Dear colleague,

Your slit data fix the three parameters of a void phase field, its width least precisely. Made for this exercise, they stand for a simulation of a copper line, which I treat as an isotropic model metal without current or strain. The results are the model's.

**Data.** Let $p$ be the drop in atomic chemical potential below that of a flat wall, per atomic volume. Tips of radii $R_1$ = 1.0 nm and $R_2$ = 5.0 nm give $p_1$ = 1839 MPa and $p_2$ = 360.2 MPa, each with standard error $\sigma$ = 0.2%. A small wall ripple of wavelength $\lambda$ = 100 nm decays with time constant $\tau$ = 620 s ± 3%. Errors are independent; lengths are prescribed.

**Model.** Take $|u|\le1$, with $u=1$ in metal and $u=-1$ in void, and energy density

$$f=a\left[\frac{\epsilon}{2}|\nabla u|^2+\frac{1-u^2}{2\epsilon}\right].$$

Inside the layer $|u|<1$,

$$\mu=-a\left(\epsilon\nabla^2u+\frac u\epsilon\right),\quad \partial_tu=\nabla\cdot(b\nabla\mu),\quad b=\frac{m(1-u^2)}{\epsilon},$$

and the normal slope $u'$ vanishes at its edges. A flat layer has $\mu=0$ and $u=\sin(x/\epsilon)$, hence width $\pi\epsilon$. Its surface energy and integrated mobility are

$$\gamma=\int f\,dx=\frac{\pi a}{2},\qquad M=\int b\,dx=\frac{\pi m}{2}.$$

I treat each tip as part of a cylindrical layer with uniform $\mu$ and mid-radius $R$. Since $u$ runs from $-1$ to $1$, $p=-2\mu$. Multiplying $\mu$ by $u'$ and integrating radially gives

$$p=a\epsilon\int\frac{u'^2}{r}\,dr.\tag{1}$$

For $\epsilon\ll R$ this becomes $p=\gamma\kappa$, with curvature $\kappa=1/R$.

In a thin moving layer, the leading order $(b\mu')'=0$ also makes $\mu$ uniform across it. Integrating the conservation law gives the speed $V$ into the metal: $V=-(M/2)\,\partial_s^2\mu$, with arc length $s$. Thus $V=(M\gamma/4)\,\partial_s^2\kappa$, and for $q=2\pi/\lambda\ll1/\epsilon$,

$$\frac1\tau=\frac{\pi^2}{16}\,am\,q^4.\tag{2}$$

**Finite radius.** Differentiating $\mu=\text{const}$ shows that $g=\sqrt r\,u'$ obeys

$$g''+\left(\frac1{\epsilon^2}-\frac{3}{4r^2}\right)g=0.\tag{3}$$

To second order in $\epsilon/R$, therefore, $u'\propto r^{-1/2}\cos k(r-R)$, with $k\epsilon=1-3\epsilon^2/(8R^2)$. Normalising to $\int u'\,dr=2$ between the cosine's zeros and expanding (1) yields

$$y\equiv pR=\gamma\left(1+\frac{c\,\epsilon^2}{R^2}\right),\qquad c=\frac{\pi^2-6}{16}.\tag{4}$$

**Inversion.** With $\rho=R_1^2/R_2^2$, your two tips give

$$\gamma=\frac{y_2-\rho y_1}{1-\rho},\qquad \epsilon^2=\frac{R_1^2\,(y_1-y_2)}{c\,(y_2-\rho y_1)}.$$

I find $\gamma$ = 1.799 J/m², so $a$ = 1.146 J/m², and $\epsilon$ = 0.30 nm. The width, 0.95 nm, is close to $R_1$. Equation (2) then gives $m$ = 1.46 × 10⁻³⁴ m⁶/(J s).

**Errors.** Writing $\delta_i=\delta p_i/p_i$ and differentiating logarithmically,

$$\frac{\delta\gamma}{\gamma}=\frac{y_2\delta_2-\rho y_1\delta_1}{y_2-\rho y_1},\qquad \frac{\delta m}{m}=-\frac{\delta\tau}{\tau}-\frac{\delta\gamma}{\gamma},$$

$$\frac{\delta\epsilon}{\epsilon}=G(\delta_1-\delta_2),\qquad G=\frac{y_1y_2}{2\gamma\,(y_1-y_2)}.$$

Here $G$ = 24.2. Adding in quadrature gives 0.21% for $\gamma$ and $a$, 3.0% for $m$, and $\sqrt2\,G\sigma$ = 6.9% for $\epsilon$. A scale error common to both $p_i$ cancels in $\epsilon$.

The inversion of (4) shows why $G$ is so large: I plot $y=pR$ against $R$ with your two tips, at fixed $\gamma$ = 1.799 J/m², for the inferred $\epsilon$ = 0.30 nm and for one standard error either side. The blunter tip lies almost on the thin-layer limit, where the curves nearly coincide, and so fixes $\gamma$. The width rests on the sharper tip's excess over that limit, which is only 2.2%.

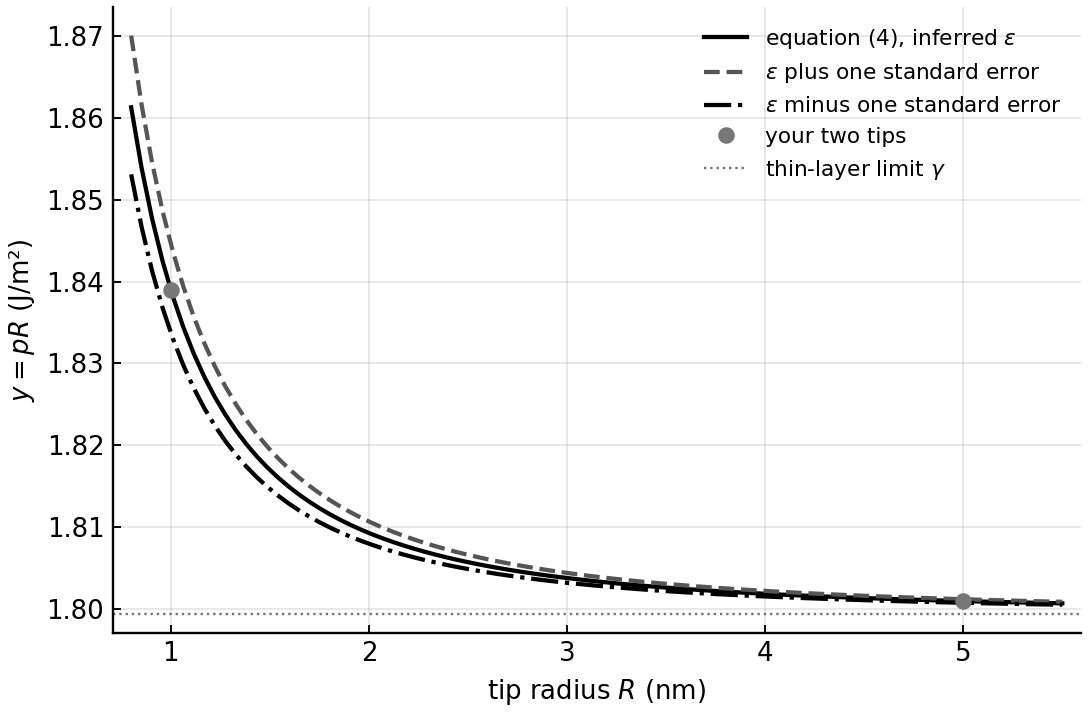

Truncating (4) adds a bias. Without expansion, (3) makes $u'$ a combination of the Bessel functions $J_1(r/\epsilon)$ and $Y_1(r/\epsilon)$, with consecutive zeros at the layer's edges. At the inferred parameters, (1) then exceeds (4) by 0.16% at $R_1$ and 2.6 × 10⁻⁴% at $R_2$. Carried through $G$, this makes my $\epsilon$ too large by about 4%, less than its standard error.

To leading order $G=R_1^2/[2c(1-\rho)\epsilon^2]$, so at fixed $\rho$ and $\sigma$ the width's standard error grows as the square of your sharper tip's radius.